# Appendix. Apparent mass of ions that break up or change charge before the analysing magnet

An ion that changes its mass or charge after acceleration enters the analysing magnet with a velocity set by its former identity, and is bent according to its new mass and charge. We derive the mass-to-charge ratio at which such an ion appears, the spread caused by energy released in break-up, and the consequences for the energy and dose delivered to a target.

## A.1 Premises and conventions

SI units are used, and $e>0$ is the elementary charge. An ion of charge number $q$, a positive integer, carries the charge $qe$. Its mass-to-charge ratio is $M=m/q$, which has the dimension of a mass. The symbol $\mathrm{X}_n^{q+}$ denotes an ion of $n$ identical atoms with charge number $q$. Thus $\mathrm{As}_2^{+}$ is the singly charged arsenic dimer, and $\mathrm{As}^{2+}$, also written As++, is the doubly charged atom.

The *parent* has mass $m_1$ and charge number $q_1$. An *event* turns it into a *fragment* of mass $m_2\le m_1$ and charge number $q_2$, together with any other products. The word fragment includes the case $m_2=m_1$ of a pure change of charge. An ion that undergoes no event is called *undisturbed*.

The premises are the following.

1. The motion is non-relativistic. Ions move independently of one another in static applied fields; space charge and gravity are omitted.
2. The parent starts at rest in a source at potential $V>0$, crosses the acceleration gap intact, and enters a drift region at potential zero along the $z$ axis.
3. The drift is free of electric and magnetic fields. The event takes place in the drift and exchanges no net momentum with the background gas.
4. No energy is released into relative motion: the products have zero kinetic energy in their centre-of-mass frame.
5. The magnet region contains a magnetic field and no electric field, and no further event occurs in it.
6. Mass is additive. The electron mass and the mass equivalents of binding energies are set to zero.

The main result, in Section A.3, uses all six premises. Section A.4 restores the electron mass, Section A.5 drops premise 4, and Section A.6 moves the event into the acceleration gap.

## A.2 What the magnet selects

In the magnet an ion of mass $m$, charge number $q$ and velocity $\mathbf v$ obeys the Lorentz force law,

$$
m\,\frac{d\mathbf v}{dt}=qe\,\mathbf v\times\mathbf B(\mathbf r). \tag{A1}
$$

The force is perpendicular to $\mathbf v$, so $d(v^2)/dt=2\,\mathbf v\cdot d\mathbf v/dt=0$ and the speed $v$ is constant. Write $\mathbf v=v\,\hat{\mathbf u}$, with $\hat{\mathbf u}$ the unit tangent to the path, and use the path length $s=vt$ as the independent variable. Then $d\mathbf v/dt=v^2\,d\hat{\mathbf u}/ds$, and division of (A1) by $mv^2$ gives

$$
\frac{d\mathbf r}{ds}=\hat{\mathbf u},\qquad
\frac{d\hat{\mathbf u}}{ds}=\frac{1}{\chi}\,\hat{\mathbf u}\times\mathbf B(\mathbf r),\qquad
\chi\equiv\frac{mv}{qe}. \tag{A2}
$$

Mass, charge and speed enter these equations through the single combination $\chi$, the magnetic rigidity. For a smooth field, the uniqueness theorem for ordinary differential equations gives one solution for each initial position and direction. Two ions that enter at the same point, in the same direction and with the same rigidity therefore follow the same path, whatever the shape of the field.

In a region of uniform field $B$ along $+y$, the components of (A1) are $m\ddot x=-qeB\dot z$ and $m\ddot z=qeB\dot x$. For an ion that passes the origin at $t=0$ moving along $+z$, they are solved by

$$
x=-r\,(1-\cos\omega t),\qquad z=r\sin\omega t,\qquad
\omega=\frac{qeB}{m},\qquad r=\frac{v}{\omega}=\frac{\chi}{B}. \tag{A3}
$$

The path is a circle of radius $r$. A magnet whose apertures define a central radius $r_0$ is thus tuned to the rigidity $Br_0$.

An undisturbed ion loses the potential energy $qeV$ in the gap. Since it starts at rest, conservation of energy gives

$$
\tfrac12 mv^2=qeV,\qquad v=\sqrt{\frac{2qeV}{m}}, \tag{A4}
$$

and its rigidity is

$$
\chi=\frac{m}{qe}\sqrt{\frac{2qeV}{m}}=\sqrt{\frac{2V}{e}\,\frac{m}{q}}. \tag{A5}
$$

At fixed $V$, rigidity and mass-to-charge ratio determine each other. We define the *apparent mass* $M_{\mathrm{app}}$ of any ion as the mass-to-charge ratio of the undisturbed ion that has the same rigidity at the same $V$. Solving (A5) for $m/q$, and using $\chi^2=2mE/(qe)^2$ for an ion of kinetic energy $E$, we obtain

$$
M_{\mathrm{app}}\equiv\frac{e\chi^2}{2V}=\frac{mE}{eVq^2}. \tag{A6}
$$

For $E=qeV$ this reduces to $m/q$. The apparent mass to which the magnet is tuned follows from $\chi=Br_0$:

$$
M_0=\frac{eB^2r_0^2}{2V}. \tag{A7}
$$

## A.3 The apparent mass of the fragment

**Speed of the parent.** By premise 2 and (A4), the parent enters the drift with the speed

$$
v_1=\sqrt{\frac{2q_1eV}{m_1}}. \tag{A8}
$$

No force acts in the drift, so it keeps the velocity $\mathbf v_1$ up to the event.

**Velocity of the fragment.** Let the products have masses $m_i$ and velocities $\mathbf v_i$, with $i=2,3,\dots$ Premises 3 and 6 give

$$
\sum_i m_i=m_1,\qquad \sum_i m_i\mathbf v_i=m_1\mathbf v_1 ,
$$

so their centre of mass moves with the velocity $\mathbf v_1$. Their kinetic energy in the centre-of-mass frame is

$$
W=\tfrac12\sum_i m_i\,\lvert\mathbf v_i-\mathbf v_1\rvert^2. \tag{A9}
$$

No term of this sum is negative. Premise 4 sets $W=0$, so each term vanishes, and in particular

$$
\mathbf v_2=\mathbf v_1. \tag{A10}
$$

For a pure change of charge, (A10) follows from the momentum balance directly, since an electron of zero mass carries no momentum in or out. The potential is uniform along the drift, so the new charge gains no energy before the magnet. The fragment arrives there with

$$
E_2=\tfrac12 m_2v_1^2=\frac{m_2}{m_1}\,q_1eV. \tag{A11}
$$

It retains the share $m_2/m_1$ of the parent's kinetic energy, whatever its charge.

**Rigidity of the fragment.** The magnet acts on the mass $m_2$ and the charge $q_2e$ moving at the speed (A8):

$$
\chi_2=\frac{m_2v_1}{q_2e}
=\frac{m_2}{q_2e}\sqrt{\frac{2q_1eV}{m_1}}
=\sqrt{\frac{2V}{e}\,\frac{m_2^2\,q_1}{m_1\,q_2^2}}. \tag{A12}
$$

This has the form of (A5), with $m/q$ replaced by

$$
\boxed{\,M^*=\frac{m_2^2\,q_1}{m_1\,q_2^2}\,} \tag{A13}
$$

By (A10) the fragment also enters the magnet at the same point and in the same direction as an undisturbed ion. The uniqueness of the solution of (A2) completes the argument: under premises 1–6, the fragment follows the path of an undisturbed ion of mass-to-charge ratio $M^*$.

Equation (A13) contains neither $V$ nor the position of the event. Events anywhere along the drift therefore contribute at the same apparent mass, and a change of acceleration voltage leaves that apparent mass where it is. Each event preserves the velocity, so (A13) also holds for a succession of events in the drift, with $m_2$ and $q_2$ referring to the last product.

## A.4 Coincidences with undisturbed ions

For break-up with $q_1=q_2=1$, (A13) becomes $M^*=m_2^2/m_1$. For a change of charge at constant mass $m$, it becomes $M^*=mq_1/q_2^2$. For an element X of atomic mass $m$, (A11) and (A13) give the following cases.

| Event in the drift | $M^*/m$ | Undisturbed ion with $M=M^*$ | Fragment energy divided by $e\,V$ |
|---|---|---|---|
| $\mathrm X_2^+\to\mathrm X^+$ | $1/2$ | $\mathrm X^{2+}$ | $1/2$ |
| $\mathrm X_3^+\to\mathrm X^+$ | $1/3$ | $\mathrm X^{3+}$ | $1/3$ |
| $\mathrm X^+\to\mathrm X^{2+}$ | $1/4$ | $\mathrm X^{4+}$ | $1$ |
| $\mathrm X^{2+}\to\mathrm X^+$ | $2$ | $\mathrm X_2^+$ | $2$ |

Suppose that the wanted beam consists of undisturbed ions with the same mass $m_2$ as the fragment and with charge number $q_0$. The two coincide when $M^*=m_2/q_0$, that is, when

$$
q_0=\frac{m_1\,q_2^2}{m_2\,q_1}. \tag{A14}
$$

The kinetic energy of an ion is $E=(qe\chi)^2/2m$. At equal mass and equal rigidity, the energies of fragment and wanted ion are therefore in the ratio

$$
\frac{E_2}{E_0}=\left(\frac{q_2}{q_0}\right)^2. \tag{A15}
$$

For $\mathrm X_2^+\to\mathrm X^++\mathrm X$, (A14) gives $q_0=2$ and (A15) gives $E_2/E_0=1/4$. The fragment has half the charge, half the speed and a quarter of the energy of $\mathrm X^{2+}$. Under premises 1–6, no static magnetic field separates the two.

The electron mass $m_e$ shifts this coincidence by an amount that follows from the same formula. Let $m$ be the mass of the neutral atom. The dimer ion then has the mass $2m-m_e$, the fragment $m-m_e$, and the doubly charged atom $m-2m_e$. The masses of the fragment and its neutral partner still add up to that of the parent, so (A13) applies. With $\xi=m_e/m$,

$$
\frac{M^*}{M(\mathrm X^{2+})}-1
=\frac{2(1-\xi)^2}{(2-\xi)(1-2\xi)}-1
=\frac{\xi}{(2-\xi)(1-2\xi)}. \tag{A16}
$$

The last step uses $2(1-\xi)^2=2-4\xi+2\xi^2$ and $(2-\xi)(1-2\xi)=2-5\xi+2\xi^2$. To first order in $\xi$ the relative offset is $\xi/2$. The following sections return to premise 6.

## A.5 Energy released in break-up

Replace premise 4 by a break-up into two bodies, of masses $m_2$ and $m_3=m_1-m_2>0$, with a fixed energy $W>0$ in their relative motion. Let $w$ be the speed of the fragment in the centre-of-mass frame. The two momenta in that frame are equal and opposite, so the partner has the speed $m_2w/m_3$, and (A9) becomes

$$
W=\tfrac12m_2w^2+\tfrac12m_3\left(\frac{m_2w}{m_3}\right)^2=\frac{m_1m_2}{2m_3}\,w^2 .
$$

Solving for $w$ and dividing by (A8) gives the dimensionless speed

$$
\varepsilon\equiv\frac{w}{v_1}=\sqrt{\frac{m_3}{m_2}\,\frac{W}{q_1eV}}. \tag{A17}
$$

We take $\varepsilon<1$, so that every fragment continues forward. If the fragment is emitted at the angle $\theta$ to the beam axis in the centre-of-mass frame, its laboratory velocity has the axial component $v_1+w\cos\theta$ and the transverse component $w\sin\theta$. Hence

$$
v_2^2=v_1^2\left(1+2\varepsilon\cos\theta+\varepsilon^2\right).
$$

At fixed mass and charge, (A6) is proportional to the square of the speed, so

$$
M_{\mathrm{app}}=M^*\left(1+2\varepsilon\cos\theta+\varepsilon^2\right). \tag{A18}
$$

Take the emission to be isotropic. The probability of an angle between $\theta$ and $\theta+d\theta$ is then $\tfrac12\sin\theta\,d\theta$, which makes $\cos\theta$ uniformly distributed between $-1$ and $1$. Because (A18) is linear in $\cos\theta$, the apparent mass is uniformly distributed between $M^*(1-\varepsilon)^2$ and $M^*(1+\varepsilon)^2$. The mean and the full width of this band are

$$
\langle M_{\mathrm{app}}\rangle=M^*(1+\varepsilon^2),\qquad \Delta M=4\varepsilon M^*. \tag{A19}
$$

The shift of the mean is proportional to $W/V$, and the width to $\sqrt{W/V}$. Both vanish as $W\to0$, which recovers (A13).

The fragments also acquire a spread of directions. In velocity space they lie on a sphere of radius $w$ centred on $\mathbf v_1$. The largest angle $\psi_{\max}$ to the axis belongs to a velocity tangent to this sphere, so $\sin\psi_{\max}=\varepsilon$.

To find the transmitted share, we model the analyser as a window in apparent mass. It passes an ion, whatever its direction and entry point, if

$$
\left\lvert\frac{M_{\mathrm{app}}}{M_0}-1\right\rvert\le\delta,\qquad \delta=\frac{1}{2R}.
$$

This defines the resolving power $R$ as $M_0$ divided by the full width of the window. Let the magnet be tuned to $M_0=M^*$. The relative deviation of the fragments then runs from $-(2\varepsilon-\varepsilon^2)$ to $2\varepsilon+\varepsilon^2$. The transmitted fraction $\eta$ is the length of this interval that lies inside the window, divided by its whole length $4\varepsilon$:

$$
\eta=\frac{\min(\delta,\,2\varepsilon+\varepsilon^2)+\min(\delta,\,2\varepsilon-\varepsilon^2)}{4\varepsilon}. \tag{A20}
$$

If $\delta\ge2\varepsilon+\varepsilon^2$, the window contains the band and $\eta=1$. If $\delta\le2\varepsilon-\varepsilon^2$, the band contains the window and

$$
\eta=\frac{\delta}{2\varepsilon}=\frac{1}{4\varepsilon R}. \tag{A21}
$$

In this second range the transmission falls in inverse proportion to the resolving power and remains positive at every finite $R$.

## A.6 Events inside the acceleration gap

Return to $W=0$, and let an instantaneous event occur after the parent has fallen through the potential difference $fV$, with $0\le f\le1$. The gap field is taken along the axis. The parent has the energy $q_1efV$ at the event, and the fragment retains the share $m_2/m_1$ of it. The fragment then falls through the remaining $(1-f)V$ with its own charge, and reaches the drift with

$$
E_2(f)=eV\left[\frac{m_2}{m_1}\,q_1f+q_2(1-f)\right].
$$

Substitution in (A6) gives

$$
M_{\mathrm{app}}(f)=f\,M^*+(1-f)\,\frac{m_2}{q_2}. \tag{A22}
$$

Events distributed through the gap thus fill the interval between the fragment's own mass-to-charge ratio, at $f=0$, and $M^*$, at $f=1$. The single value (A13) results from the uniform potential of the drift, where every event has $f=1$. For $\mathrm X_2^+\to\mathrm X^+$, (A22) reads $M_{\mathrm{app}}=(m/2)(2-f)$. A fragment formed in the gap then passes the window tuned to $\mathrm X^{2+}$ if $1-f\le\delta$.

## A.7 Energy per charge and final energy

An undisturbed ion has the energy per charge $E/(qe)=V$, whatever its mass. For a fragment formed in the drift with $W=0$, (A11) gives

$$
\frac{E_2}{q_2e}=\kappa V,\qquad \kappa=\frac{m_2\,q_1}{m_1\,q_2}. \tag{A23}
$$

Comparison with (A13) shows that $M^*=\kappa\,m_2/q_2$. A fragment that appears away from its own mass-to-charge ratio therefore has $\kappa\ne1$, and differs from every undisturbed ion in energy per charge.

Consider a one-dimensional potential barrier of height $U$ across the beam behind the magnet. By conservation of energy, an ion moving along the axis crosses it if $E/(qe)>U$, and any ion with $E/(qe)<U$ is turned back. With energy release, the largest energy per charge among the fragments is $\kappa(1+\varepsilon)^2V$. The barrier therefore passes the undisturbed ions and reflects all fragments formed in the drift if

$$
\kappa(1+\varepsilon)^2\,V<U<V. \tag{A24}
$$

For $\mathrm X_2^+\to\mathrm X^+$, $\kappa=1/2$, and such a barrier exists when $(1+\varepsilon)^2<2$.

Now let there be no barrier, and let the ions fall through a further potential difference $V_p\ge0$ between magnet and target. Each ion gains its own charge times $V_p$. For $W=0$, the final energies of $\mathrm X^{2+}$ and of the dimer fragment are

$$
E_0'=2e(V+V_p),\qquad E_2'=e\left(\tfrac12V+V_p\right),\qquad
\frac{E_2'}{E_0'}=\frac{V+2V_p}{4(V+V_p)}. \tag{A25}
$$

The derivative of the ratio with respect to $V_p$ is $V/[4(V+V_p)^2]$, which is positive. The ratio rises from $1/4$ at $V_p=0$ towards $1/2$ as $V_p/V\to\infty$, so the fragment reaches the target with less than half the intended energy at every finite $V_p$.

## A.8 Contamination and dose

Let currents $I_d$ of $\mathrm X_2^+$ and $I_0$ of $\mathrm X^{2+}$ enter a drift of length $L$. The corresponding particle rates are $I_d/e$ and $I_0/(2e)$. The drift contains an ideal gas at pressure $p$ and temperature $T_g$, of number density $n_g=p/(k_BT_g)$, where $k_B$ is the Boltzmann constant. We take collisions in the drift to dissociate the dimer with a cross-section $\sigma$, each giving one $\mathrm X^+$ ion and one neutral atom. No other event is included, and all ions that pass the window reach the target. The neutral atoms are not bent and do not pass the analyser.

The rate $\dot N$ of intact dimers obeys $d\dot N/dz=-n_g\sigma\dot N$. Integration over the drift gives the dissociated fraction

$$
P=1-\exp(-n_g\sigma L). \tag{A26}
$$

Fragments reach the target at the rate $\eta PI_d/e$. The number of fragments per wanted ion is therefore

$$
C=\frac{\eta PI_d/e}{I_0/(2e)}=2\,\eta P\,\frac{I_d}{I_0}. \tag{A27}
$$

Let the dose be determined by collecting the ion charge per unit area and dividing it by $2e$, with both species spread over the same area. If $D_0$ is the dose of wanted ions, the dose of fragments is $D_2=CD_0$, and the charge per unit area is $2eD_0+eCD_0$. The indicated dose is then $D_{\mathrm{ind}}=D_0(1+C/2)$, and

$$
\frac{D_0}{D_{\mathrm{ind}}}=\frac{1}{1+C/2},\qquad
\frac{D_2}{D_{\mathrm{ind}}}=\frac{C}{1+C/2},\qquad
\frac{D_0+D_2}{D_{\mathrm{ind}}}=1+\frac{C/2}{1+C/2}. \tag{A28}
$$

Each fragment is counted as half an atom. For $C>0$ the target receives more atoms than indicated, and fewer than indicated at the intended energy.

## A.9 Numerical illustration: the arsenic dimer at the As++ setting

Take arsenic of atomic mass $m$ = 74.9216 amu, an acceleration voltage $V$ = 40 kV and a post-acceleration voltage $V_p$ = 60 kV. The model beamline has an assumed central radius $r_0$ = 0.5 m and an assumed resolving power $R$ = 100. Results that rest on these and the further assumed parameters below are properties of the model.

For $\mathrm{As}_2^+\to\mathrm{As}^++\mathrm{As}$ we have $m_1=2m$, $m_2=m$ and $q_1=q_2=1$. Equation (A13) gives $M^*=m/2$ = 37.46 amu, the mass-to-charge ratio of $\mathrm{As}^{2+}$. By (A7), the magnet is tuned to this value at $B$ = 0.352 T. At that field, with $W=0$, the ions have the following properties in the magnet.

| Ion | Speed (km/s) | Energy (keV) | Apparent mass (amu) | Radius (m) |
|---|---|---|---|---|
| $\mathrm{As}^{2+}$, undisturbed | 454 | 80 | 37.46 | 0.500 |
| $\mathrm{As}^{+}$ from $\mathrm{As}_2^+$ | 227 | 20 | 37.46 | 0.500 |
| $\mathrm{As}^{+}$, undisturbed | 321 | 40 | 74.92 | 0.707 |
| $\mathrm{As}_2^{+}$, undisturbed | 227 | 40 | 149.8 | 1 |

The intact dimer and the undisturbed $\mathrm{As}^+$ ion fall outside the window, while the fragment follows the central path. Restoring the electron mass displaces the fragment from $\mathrm{As}^{2+}$ by the relative amount 3.66 × 10⁻⁶, according to (A16). This is less than a thousandth of the window half-width $\delta$ = 0.00500.

With an assumed energy release $W$ = 0.5 eV, (A17) gives $\varepsilon$ = 0.00354, and the largest angle to the axis is 3.54 mrad. The band extends from 37.20 to 37.73 amu. Its full width of 0.530 amu exceeds the window width of 0.375 amu, and the condition $\delta\le2\varepsilon-\varepsilon^2$ holds. Equation (A21) then gives $\eta$ = 0.707. Reducing the transmission to one tenth would require a resolving power of 707. By (A24), a barrier between 20.1 kV and 40 kV would reflect all these fragments and pass $\mathrm{As}^{2+}$.

The plot below shows the transmitted fraction (A20) of the arsenic fragments against the resolving power, with no barrier and the magnet tuned to $M^*$ at $V$ = 40 kV, for $W$ = 0.1, 0.5 and 2.5 eV. Every fragment passes until the window becomes as narrow as the band, near $R=1/(4\varepsilon)$; beyond this point $\eta$ falls only as $1/R$, in accordance with (A21). A smaller energy release moves the bend to a higher resolving power, and at the lowest of the three energies the model beamline, with $R$ = 100, rejects no fragments at all.

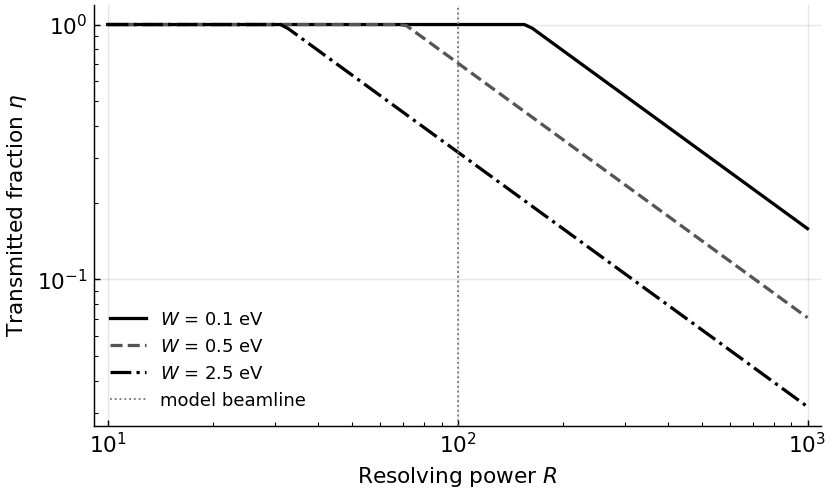

Without such a barrier, (A25) gives a final energy of 200 keV for $\mathrm{As}^{2+}$ and 80 keV for the fragment. For the contamination, assume a drift length $L$ = 0.5 m, a gas pressure $p$ = 0.002 Pa at $T_g$ = 300 K, a cross-section $\sigma$ = 5 × 10⁻¹⁶ cm² and a current ratio $I_d/I_0$ = 0.5. The gas density is 4.83 × 10¹¹ cm⁻³, and (A26) gives a dissociated fraction of 1.20 %. By (A27), the number of fragments reaching the target is 0.848 % of the number of wanted ions.

By (A28), the target receives 99.58 % of the indicated dose as $\mathrm{As}^{2+}$ at 200 keV and a further 0.84 % as $\mathrm{As}^+$ near 80 keV. The total arsenic dose exceeds the indicated dose by 0.42 %.